# How do I derive the Rutherford cross-section in the laboratory frame, with target recoil included?

I am treating the collisions of 3 MeV Li ions with the nuclei of a W contact layer as two-body Coulomb collisions. For a scattering centre held fixed, the cross-section in Gaussian units is $(Z_1Z_2e^2/4E)^2/\sin^4(\theta/2)$. For a target that recoils, with mass ratio $g=M_1/M_2<1$, the formula I want to prove is

$$
\frac{d\sigma}{d\Omega}=\left(\frac{Z_1Z_2e^2}{2E}\right)^2\frac{\left[\cos\theta+\sqrt{1-g^2\sin^2\theta}\,\right]^2}{\sin^4\theta\,\sqrt{1-g^2\sin^2\theta}},\tag{1}
$$

where the ion energy $E$ and the scattering angle $\theta$ are both taken in the laboratory.

How does this follow from the equations of motion? Can it be obtained a second way, with no orbit and no transformation of angles, and what does each way assume? Also, the energy in the centre-of-mass frame is $E/(1+g)$, so why does (1) have no correction linear in $g$?

---

## Answer

Equation (1) follows from Newton's equation together with a transformation of solid angles (route 1). It also follows from Schrödinger's equation together with an integral over the final laboratory momentum (route 2). Both routes start from the conventions below, and neither uses a result of the other.

### Conventions and common starting point

The ion has mass $M_1$, nuclear charge $Z_1e$ and initial velocity $v$ along the $z$ axis. Its energy is $E=M_1v^2/2$ and its momentum is $P=M_1v$. The target has mass $M_2$ and charge $Z_2e$, and it is free and initially at rest. The motion is nonrelativistic, and the interaction at separation $r$ is

$$
U(r)=\frac{\kappa}{r},\qquad \kappa=Z_1Z_2e^2>0 .
$$

The units are Gaussian; in SI units, replace $e^2$ by $e^2/(4\pi\varepsilon_0)$.

The cross-section $d\sigma$ is the number of ions scattered per unit time into the solid angle $d\Omega$ by one target nucleus, divided by the incident flux density. Recoiling target nuclei are not counted. For $0<\theta<\pi$, abbreviate

$$
s=\sin\theta,\qquad c=\cos\theta,\qquad S=\sqrt{1-g^2s^2}.
$$

Squaring $S$ gives two identities:

$$
S^2-g^2c^2=1-g^2,\qquad S^2-c^2=(1-g^2)\,s^2 .\tag{2}
$$

For $g<1$ both right-hand sides are positive, so $S\pm gc$ and $S\pm c$ are all positive.

The potential depends on the relative coordinate $\mathbf r=\mathbf r_1-\mathbf r_2$ and not on the position of the centre of mass. In classical and in quantum mechanics alike, the centre of mass therefore moves freely, with velocity $V=gv/(1+g)$ along $z$. The relative motion is that of a particle of reduced mass $\mu=M_1/(1+g)$, with initial speed $v$ and energy $\mu v^2/2=E/(1+g)$, in the fixed potential $U$. Define the length

$$
a=\frac{\kappa}{\mu v^2}=(1+g)\,\frac{\kappa}{2E}.\tag{3}
$$

The deflection of the relative velocity, which is the centre-of-mass scattering angle, is called $\Theta$. A Galilean transformation changes neither the number of collisions nor the relative speed, so a given set of collisions has the same $d\sigma$ in both frames.

### Route 1: classical orbit and transformation of the solid angle

**The orbit.** Let $b$ be the impact parameter. The angular momentum $\mu vb$ is conserved, so the orbit lies in a plane. Let $\varphi$ be the polar angle in that plane, measured from the direction from which the ion arrives. Then $r^2\dot\varphi=vb$, and the radial equation of motion is

$$
\mu\ddot r-\frac{\mu v^2b^2}{r^3}=\frac{\kappa}{r^2}.
$$

Put $u=1/r$ and let a prime denote $d/d\varphi$. Then $\dot r=-vb\,u'$ and $\ddot r=-v^2b^2u^2u''$, and the radial equation becomes linear:

$$
u''+u=-\frac{a}{b^2}.
$$

At $\varphi=0$ the ion is infinitely far away and $\dot r=-v$, so $u=0$ and $u'=1/b$. The solution with these initial values is

$$
u(\varphi)=\frac{\sin\varphi}{b}-\frac{a}{b^2}\,(1-\cos\varphi).
$$

The ion leaves at the next zero of $u$, where $\tan(\varphi_\infty/2)=b/a$. An undeflected ion would sweep out the angle $\pi$, so the deflection is $\Theta=\pi-\varphi_\infty$ and

$$
b=a\cot\frac{\Theta}{2}.\tag{4}
$$

The maximum of $u$ lies at $\varphi_\infty/2$ and gives the distance of closest approach,

$$
r_{\min}=a+\sqrt{a^2+b^2}=a\left[1+\frac{1}{\sin(\Theta/2)}\right].\tag{5}
$$

**The centre-of-mass cross-section.** By (4), $\Theta$ falls monotonically from $\pi$ to $0$ as $b$ grows. In a uniform beam, the ions that cross the ring of area $2\pi b\,|db|$ are thus the ones that emerge into $d\Omega_{\rm cm}=2\pi\sin\Theta\,|d\Theta|$. With $|db/d\Theta|=a/[2\sin^2(\Theta/2)]$,

$$
\frac{d\sigma}{d\Omega_{\rm cm}}=\frac{b}{\sin\Theta}\left|\frac{db}{d\Theta}\right|=\frac{a^2}{4\sin^4(\Theta/2)}=\frac{a^2}{(1-\cos\Theta)^2}.\tag{6}
$$

**The relation between the angles.** In the centre-of-mass frame the ion leaves at the angle $\Theta$ with speed $v/(1+g)$. Adding the velocity of the centre of mass gives the components of its final laboratory velocity, of magnitude $v_1$:

$$
v_1\cos\theta=\frac{v\,(g+\cos\Theta)}{1+g},\qquad v_1\sin\theta=\frac{v\sin\Theta}{1+g}.
$$

Multiply the first equation by $\sin\theta$ and the second by $\cos\theta$, and subtract. The speed $v_1$ drops out and leaves

$$
\sin(\Theta-\theta)=g\sin\theta .
$$

In the triangle formed by the three velocities, $\Theta-\theta$ is the angle opposite the side $gv/(1+g)$. For $g<1$ that side is shorter than the side $v/(1+g)$, so the angle is acute and $\cos(\Theta-\theta)=+S$. Hence $\Theta=\theta+\arcsin(gs)$, and the addition theorems give

$$
\sin\Theta=s\,(S+gc),\qquad \cos\Theta=Sc-gs^2 .\tag{7}
$$

**The Jacobian.** Differentiating $\Theta=\theta+\arcsin(gs)$ gives

$$
\frac{d\Theta}{d\theta}=1+\frac{gc}{S}=\frac{S+gc}{S}.
$$

This is positive by (2), so each laboratory angle belongs to one centre-of-mass angle. The ratio of the solid angles is

$$
\frac{d\Omega_{\rm cm}}{d\Omega}=\frac{\sin\Theta}{\sin\theta}\,\frac{d\Theta}{d\theta}=\frac{(S+gc)^2}{S}.\tag{8}
$$

**The denominator.** To express (6) in terms of $\theta$, take $1-\cos\Theta$ from (7), multiply by $S+c$, and use $1-S^2=g^2s^2$:

$$
\begin{aligned}
(1-Sc+gs^2)(S+c)&=S(1-c^2)+c\,(1-S^2)+gs^2(S+c)\\
&=s^2\left[S+g^2c+gS+gc\right]\\
&=(1+g)\,s^2\,(S+gc).
\end{aligned}
$$

Therefore

$$
1-\cos\Theta=\frac{(1+g)\,s^2\,(S+gc)}{S+c}.\tag{9}
$$

**The result.** Multiply (6) by (8), and insert (3) and (9):

$$
\frac{d\sigma}{d\Omega}=\frac{(1+g)^2\kappa^2}{4E^2}\cdot\frac{(S+c)^2}{(1+g)^2s^4(S+gc)^2}\cdot\frac{(S+gc)^2}{S}=\left(\frac{\kappa}{2E}\right)^2\frac{(S+c)^2}{s^4\,S}.
$$

This is (1).

### Route 2: Coulomb wave and integration over the laboratory momentum

**The wave equation.** Define the wave number of the relative motion and the Sommerfeld parameter,

$$
k=\frac{\mu v}{\hbar},\qquad \eta=\frac{\kappa}{\hbar v}=ka .
$$

The stationary Schrödinger equation for the relative motion is then

$$
\left(\nabla^2+k^2-\frac{2\eta k}{r}\right)\psi=0 .
$$

Look for a solution $\psi=e^{ikz}F(\xi)$ with the parabolic coordinate $\xi=r-z$. Since $\nabla\xi=\hat{\mathbf r}-\hat{\mathbf z}$, the derivatives needed are

$$
|\nabla\xi|^2=\frac{2\xi}{r},\qquad \nabla^2\xi=\frac{2}{r},\qquad \frac{\partial\xi}{\partial z}=-\frac{\xi}{r}.
$$

They give

$$
(\nabla^2+k^2)\psi=\frac{2}{r}\,e^{ikz}\left[\xi\,\frac{d^2F}{d\xi^2}+(1-ik\xi)\,\frac{dF}{d\xi}\right].
$$

The potential term carries the same factor $2/r$, so an ordinary differential equation remains:

$$
\xi\,\frac{d^2F}{d\xi^2}+(1-ik\xi)\,\frac{dF}{d\xi}-\eta kF=0 .
$$

In the variable $w=ik\xi$ this is Kummer's equation with the parameters $A=-i\eta$ and $1$. The solution that is finite at $\xi=0$ is the confluent hypergeometric function

$$
F={}_1F_1(-i\eta;\,1;\,ik\xi).
$$

**The scattering amplitude.** For large $|w|$ on the positive imaginary axis, with $\arg w=\pi/2$ and $\arg(-w)=-\pi/2$, Kummer's function has the asymptotic expansion

$$
{}_1F_1(A;1;w)\sim\frac{(-w)^{-A}}{\Gamma(1-A)}\left(1-\frac{A^2}{w}+\dots\right)+\frac{e^{w}\,w^{A-1}}{\Gamma(A)}\,(1+\dots),
$$

where the dots stand for higher powers of $1/w$. The two complex powers are

$$
(-w)^{-A}=e^{\pi\eta/2}\,e^{i\eta\ln k\xi},\qquad w^{A-1}=\frac{e^{\pi\eta/2}\,e^{-i\eta\ln k\xi}}{ik\xi}.
$$

Normalise $\psi$ by multiplying it by $e^{-\pi\eta/2}\,\Gamma(1+i\eta)$, and use $\Gamma(1-i\eta)=-i\eta\,\Gamma(-i\eta)$. At the polar angle $\Theta$ one has $\xi=r(1-\cos\Theta)=2r\sin^2(\Theta/2)$. For $r\to\infty$ at fixed $\Theta>0$, this gives

$$
\psi\sim e^{i(kz+\eta\ln k\xi)}\left(1+\frac{\eta^2}{ik\xi}+\dots\right)+f(\Theta)\,\frac{e^{i(kr-\eta\ln 2kr)}}{r},
$$

with

$$
f(\Theta)=-\frac{\eta}{k\,(1-\cos\Theta)}\;\frac{\Gamma(1+i\eta)}{\Gamma(1-i\eta)}\;e^{-i\eta\ln\sin^2(\Theta/2)} .\tag{10}
$$

The first term of $\psi$, including its bracket, carries the phase of the incident wave. The second term is an outgoing spherical wave, so the solution satisfies the boundary condition of a scattering problem.

The gradients of the logarithmic phases vanish as $1/r$. The incident current density therefore tends to $v$, and the radial current density of the outgoing wave tends to $v|f|^2/r^2$. Thus $d\sigma=|f|^2\,d\Omega_{\rm cm}$.

For real $\eta$ the two gamma functions in (10) are complex conjugates, so their ratio has modulus one. Let $\mathbf p$ and $\mathbf p_f$ be the initial and final relative momenta, both of magnitude $\mu v$. The momentum transfer $\mathbf q=\mathbf p_f-\mathbf p$ obeys $q^2=2\mu^2v^2(1-\cos\Theta)$. With $\eta/k=\kappa/(\mu v^2)$,

$$
|f|=\frac{2\mu\kappa}{q^2}.\tag{11}
$$

**The cross-section as an integral over momentum.** Let the magnitude of $\mathbf p_f$ vary freely, and impose energy conservation with a delta function of $\Delta E=(p_f^2-p^2)/(2\mu)$. Because

$$
\int_0^\infty p_f^2\,\delta(\Delta E)\,dp_f=\mu p=\mu^2v,
$$

the element $d\Omega_{\rm cm}$ can be replaced by $\delta(\Delta E)\,d^3p_f/(\mu^2v)$ under the integral. With (11), the reduced mass cancels:

$$
d\sigma=\frac{4\kappa^2}{v\,q^4}\,\delta(\Delta E)\,d^3p_f .\tag{12}
$$

Each factor in (12) can be read directly in the laboratory. The final laboratory momentum of the ion is $\mathbf P_f=\mathbf p_f+M_1\mathbf V$, a shift by a constant vector. Hence

$$
d^3p_f=d^3P_f=P_f^2\,dP_f\,d\Omega,\qquad \mathbf q=\mathbf P_f-\mathbf P .
$$

The kinetic energy of the centre of mass does not change, so $\Delta E$ is also the change in the total laboratory kinetic energy. The target carries away the momentum $-\mathbf q$, which gives

$$
\Delta E=\frac{P_f^2-P^2}{2M_1}+\frac{q^2}{2M_2}.
$$

**The radial integral.** Put $x=P_f/P$. By the law of cosines,

$$
q^2=P^2Q(x),\qquad Q(x)=1+x^2-2xc .
$$

The energy balance becomes $\Delta E=E\,h(x)$ with

$$
h(x)=x^2-1+gQ(x)=(1+g)\,x^2-2gc\,x-(1-g).
$$

Insert these expressions in (12) and use $vP=2E$:

$$
\frac{d\sigma}{d\Omega}=\frac{2\kappa^2}{E^2}\int_0^\infty\frac{x^2}{Q(x)^2}\,\delta\big(h(x)\big)\,dx .\tag{13}
$$

The product of the two roots of $h$ is $-(1-g)/(1+g)$, which is negative for $g<1$. One root therefore lies in the range of integration. By (2), this root and the slope of $h$ there are

$$
x_+=\frac{S+gc}{1+g},\qquad \left.\frac{dh}{dx}\right|_{x_+}=2S .\tag{14}
$$

The scattered ion has the energy $E_f=x_+^2E$. The delta function contributes the reciprocal of the slope, so

$$
\frac{d\sigma}{d\Omega}=\frac{\kappa^2}{E^2S}\left[\frac{x_+}{Q(x_+)}\right]^2 .\tag{15}
$$

**The result.** The first identity in (2) gives $1/x_+=(S-gc)/(1-g)$. Then

$$
\frac{Q(x_+)}{x_+}=x_++\frac{1}{x_+}-2c=\frac{2(S-g^2c)}{1-g^2}-2c=\frac{2(S-c)}{1-g^2}=\frac{2s^2}{S+c},
$$

where the last step uses the second identity in (2). Substitution in (15) yields

$$
\frac{d\sigma}{d\Omega}=\left(\frac{\kappa}{2E}\right)^2\frac{(S+c)^2}{s^4\,S},
$$

which is (1) again.

### Why there is no term linear in the mass ratio

The reduced energy $E/(1+g)$ does put a factor $(1+g)^2$ into $a^2$, and the Jacobian (8) supplies a factor $(S+gc)^2$. By (9), the denominator $(1-\cos\Theta)^2$ contains both factors and cancels them. What remains depends on $g$ through $S$, which is even in $g$. Expanding at fixed $E$ and $\theta$ with $S=1-g^2s^2/2+O(g^4)$ gives

$$
\frac{d\sigma}{d\Omega}=\frac{(\kappa/4E)^2}{\sin^4(\theta/2)}\left[1-2g^2\sin^4\frac{\theta}{2}+O(g^4)\right].
$$

At $g=0$ this is your fixed-centre formula.

The second identity in (2) also turns (1) into a form that can be evaluated at $\theta=\pi$:

$$
\frac{d\sigma}{d\Omega}=\left(\frac{\kappa}{2E}\right)^2\frac{(1-g^2)^2}{S\,(S-c)^2}.
$$

For backscattering through $\pi$ it equals $(\kappa/4E)^2(1-g^2)^2$.

### Numbers for Li on W

Take $Z_1$ = 3, $Z_2$ = 74, $M_1$ = 7.016 amu, $M_2$ = 183.95 amu and $E$ = 3 MeV. Then $g$ = 0.0381, $\kappa/2E$ = 53.3 fm and $a$ = 55.3 fm. The point-charge model gives the following values, where the fifth column is (1) divided by the fixed-centre formula at the same $E$ and $\theta$.

| $\theta$ (degrees) | $\Theta$ (degrees) | $E_f/E$ | $d\sigma/d\Omega$ (fm²/sr) | Ratio to fixed centre | $r_{\min}$ (fm) |
|---|---|---|---|---|---|
| 30 | 31.1 | 0.990 | 1.58 × 10⁵ | 0.99999 | 262 |
| 90 | 92.2 | 0.927 | 2840 | 0.99927 | 132 |
| 150 | 151.1 | 0.867 | 813 | 0.99747 | 112 |
| 170 | 170.4 | 0.859 | 718 | 0.99714 | 111 |

In the last row, recoil takes 14.1 % of the ion's energy but lowers the cross-section by just 0.29 %. The energy loss from (14) is of first order in $g$, while the change in the cross-section is of second order.

Compared with the energy of the scattered ion, the cross-section stays much closer to its fixed-centre value, as the plot of both ratios against $g$ at fixed $E$ and $\theta$ = 170 degrees shows. The energy ratio $E_f/E$ falls linearly from $g=0$, whereas the cross-section ratio starts with zero slope and follows $1-2g^2\sin^4(\theta/2)$ at small $g$, lying above this parabola at larger $g$. Li on W, marked at $g$ = 0.0381, lies on the nearly flat part of the cross-section curve.

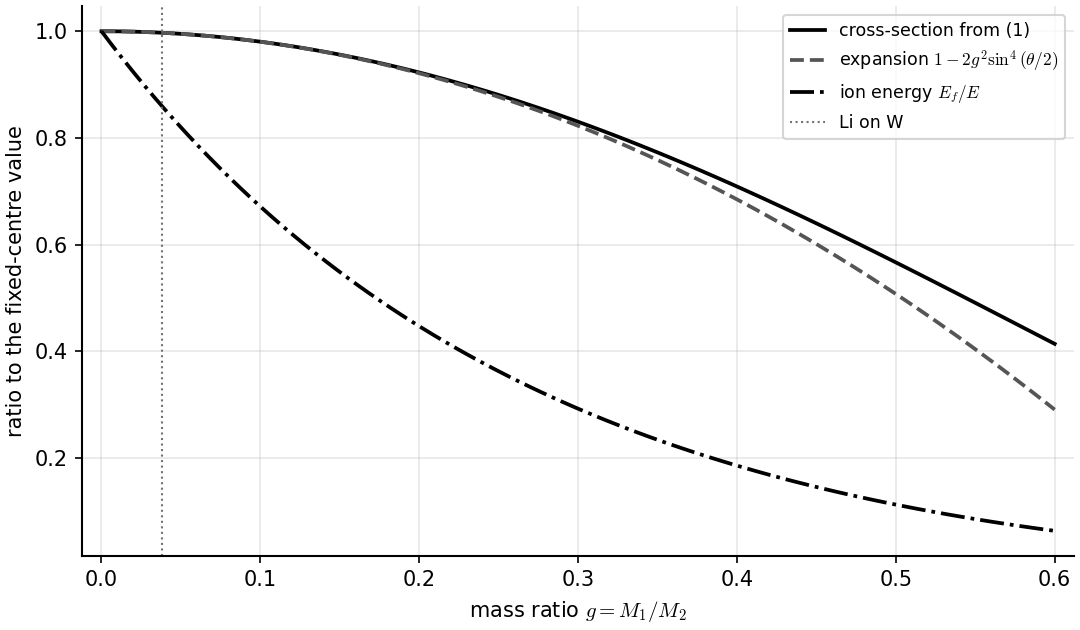

Combining (4), (7) and (9) gives the impact parameter as a function of the laboratory angle:

$$
b=\frac{a\sin\Theta}{1-\cos\Theta}=\frac{\kappa}{2E}\,\frac{S+c}{s}.
$$

The cross-section for scattering through more than $\theta$ is $\pi b^2$. For the backward hemisphere, $\theta>\pi/2$, it is

$$
\sigma_{\rm back}=\pi\left(\frac{\kappa}{2E}\right)^2(1-g^2),
$$

which here equals 8.90 × 10⁻²³ cm². Model the contact layer as randomly placed nuclei with an assumed areal density $N_s$ = 10¹⁷ cm⁻². Let the ion cross it at normal incidence, with its energy and direction held fixed up to the collision. To first order in $N_s\sigma_{\rm back}$, the probability of a backward collision in this model layer is $N_s\sigma_{\rm back}$ = 8.90 × 10⁻⁶.

### What each route assumes

**Premises of both routes.**

- The collision involves two distinguishable point charges in nonrelativistic motion, with no spin-dependent force.
- The potential is $\kappa/r$ at every separation. The model contains no electrons to screen the charges and no nuclear force.
- The collision is elastic, with no excitation and no radiation.
- The target is free and initially at rest, so the pair conserves its momentum and its kinetic energy.
- The mass ratio satisfies $g<1$, and the scattering angle is nonzero.

**Further premises of route 1.** The ion follows a Newtonian orbit with a definite impact parameter. The beam covers the impact-parameter plane uniformly, and the cross-section is an area in that plane. The condition $g<1$ enters through the velocity triangle, where it fixes the sign in $\cos(\Theta-\theta)=+S$ and makes the map between the angles one-to-one.

A wave packet that represents such an orbit needs a position spread much smaller than $r_{\min}$ and a momentum spread much smaller than $q=2\mu v\sin(\Theta/2)$. By the uncertainty relation, the two demands are compatible if $r_{\min}q\gg\hbar$. From (5),

$$
r_{\min}\,q=2\hbar\eta\left[1+\sin\frac{\Theta}{2}\right],
$$

which lies between $2\hbar\eta$ and $4\hbar\eta$. The orbit picture thus presupposes $\eta\gg1$. For the Li ions, $\eta$ = 53.5, so $r_{\min}q$ is at least 107 times $\hbar$ at every angle.

**Further premises of route 2.** The relative motion obeys the Schrödinger equation, and the incident beam has a sharp momentum. The detector lies at $r\to\infty$, away from the forward direction, and it counts the flux of the outgoing wave separately from that of the incident wave. The condition $g<1$ enters through the energy balance, where it leaves one positive root of $h$ in (13).

Route 2 makes no expansion in the strength of the potential and puts no condition on $\eta$. In (10), Planck's constant appears in phase factors and in the ratio $\eta/k=a$, from which it cancels, so $|f|^2$ is independent of $\hbar$. Under the shared premises, (1) therefore holds for every $\eta>0$, including values at which the orbit picture of route 1 does not apply.